Appendix. Response of the minimum gate time of two coupled NV centres

Model

Two NV centres in diamond are modelled as spins 1, A and B, with an assumed free-electron g factor and a common axis z. The vector joining them has length r and makes an angle θ with z. Hamiltonians are in angular frequency units, and global phases are ignored. The part of the dipolar interaction that conserves Az + Bz is

Hd = 2πJ[AzBz − (A₊B₋ + A₋B₊)/4],

J = μ₀g²μB²(1 − 3cos²θ)/(4πhr³).   (1)

We use the rotating frame and the secular approximation. The nine product levels are assumed to be separated by much more than the dipolar energy, so that AzBz alone remains. Each qubit occupies the levels m = 0, −1; hence Az = Iz − 1/2 and Bz = Sz − 1/2, with I and S spins 1/2. Relaxation is omitted, and rotations of either qubit within its two levels are assumed instantaneous. They absorb the one-spin terms and leave H = 2πJ IzSz.

Minimum time

Every two-qubit gate has the Cartan form

U = K₁ exp[−i(a₁ 2IxSx + a₂ 2IySy + a₃ 2IzSz)] K₂,

with K₁ and K₂ local rotations. The vector a is fixed up to permutations, sign changes of two components, and shifts of any component by π. Take a coupling 2π(J₁IxSx + J₂IySy + J₃IzSz) with instantaneous local control. By the Khaneja–Brockett–Glaser theorem, U is reachable in time t if and only if one of its vectors a lies in πt times the convex hull of the images of (J₁, J₂, J₃) under these permutations and sign changes.

For (0, 0, J) the hull is an octahedron, and the condition reads |a₁| + |a₂| + |a₃| ≤ π|J|t. The sum is least for the reduced coordinates, shifted into |aₖ| ≤ π/2, which give the minimum time

T = (|a₁| + |a₂| + |a₃|)/(π|J|).   (2)

The phase gate exp[−iφ(1/2 − Iz)(1/2 − Sz)] has a = (0, 0, φ/2). At φ = π it is locally equivalent to CNOT, so T = 1/(2|J|). SWAP equals exp(−iπ I·S), with a = (π/2, π/2, π/2), so T = 3/(2|J|).

Question

Start from r = 25 nm and θ = π/2. How does the minimum time respond to each change, made separately?

(a) The distance grows to 30 nm.
(b) The joining vector is turned to θ = 0.
(c) Both qubits are moved to the levels m = ±1.
(d) The states |0, −1⟩ and |−1, 0⟩ are tuned into resonance, with individual control retained and transitions out of the qubit space still detuned.
(e) The phase φ is raised from π to 3π/2.
(f) A third centre is added, and the target exp(−iπκ IzSz), with 0 < κ ≤ 1, becomes exp(−i2πκ I₁zI₂zI₃z). Assume the chain coupling 2πJ(I₁zI₂z + I₂zI₃z), with the same J and no coupling between the ends.

Reasoning

(a) The coupling weakens and T grows as r³. Since r³ is convex, the increase exceeds the linear estimate 3Δr/r = 60%.

(b) The angular factor goes from 1 to −2. The octahedron is unchanged by the sign of J, so both times halve.

(c) Now Az = 2Iz and Bz = 2Sz. The qubit coupling becomes 4J, and both times fall to a quarter.

(d) The flip-flop term survives. Within the qubit levels A₊ = √2 I₊ and B₊ = √2 S₊, so H = 2πJ(IzSz − IxSx − IySy). The hull becomes the tetrahedron with vertices J(1, 1, 1), J(−1, −1, 1), J(−1, 1, −1) and J(1, −1, −1). No component of a can exceed π|J|t in magnitude, and both gates need one of at least π/2, so t ≥ 1/(2|J|). At that time SWAP lies at a vertex and CNOT at the midpoint of an edge. The SWAP time falls to a third, and the CNOT time is unchanged.

(e) The coordinate a₃ = 3π/4 reduces to −π/4. The larger phase therefore takes half the time.

(f) No term of the coupling contains all three spins, so the middle spin must link the ends. Drive it about x at Rabi frequency f. It precesses at frequency √(J² + f²) if the outer spins are parallel and at f if they are antiparallel. Up to local rotations, the target requires its rotation angles in these two cases to differ by πκ. Let it complete one turn in the first case and fall short by πκ in the second:

(J² + f²)T₃² = 1,   fT₃ = 1 − κ/2.

Eliminating f gives

T₃ = √[κ(4 − κ)]/(2|J|),   (3)

which is the minimum for this chain and range of κ by the three-spin theorem of Khaneja, Glaser and Brockett. The two-spin target takes κ/(2|J|), so the time grows by the factor √(4/κ − 1), which is larger for smaller rotations.

Equation (3) is plotted against κ together with the two-spin time, both for the starting coupling J = 3.33 kHz. The two-spin time is linear in κ, whereas T₃ rises as √κ/|J| at small κ, so a small three-spin rotation is disproportionately slow. The ratio of the two times falls from 3.87 at κ = 0.25 to 1.73 at κ = 1.

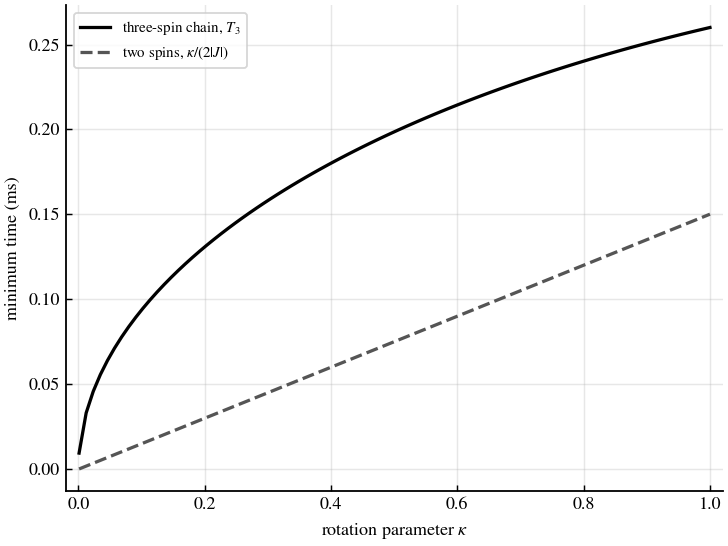

Calculation

Equations (1) and (2), with the tetrahedron for case (d), give these values for the model.

Case | Qubit coupling (kHz) | CNOT (ms) | SWAP (ms) | Change of SWAP time
start | 3.33 | 0.150 | 0.450 | reference
(a) | 1.93 | 0.259 | 0.778 | +72.8%
(b) | −6.66 | 0.0751 | 0.225 | -50.0%
(c) | 13.3 | 0.0375 | 0.113 | -75.0%
(d) | 3.33 | 0.150 | 0.150 | -66.7%

In case (e) the time drops from 0.150 ms to 0.0751 ms. In case (f), equation (3) raises it from 0.150 ms to 0.260 ms at κ = 1, a factor of 1.73, and from 0.0375 ms to 0.145 ms at κ = 0.25, a factor of 3.87.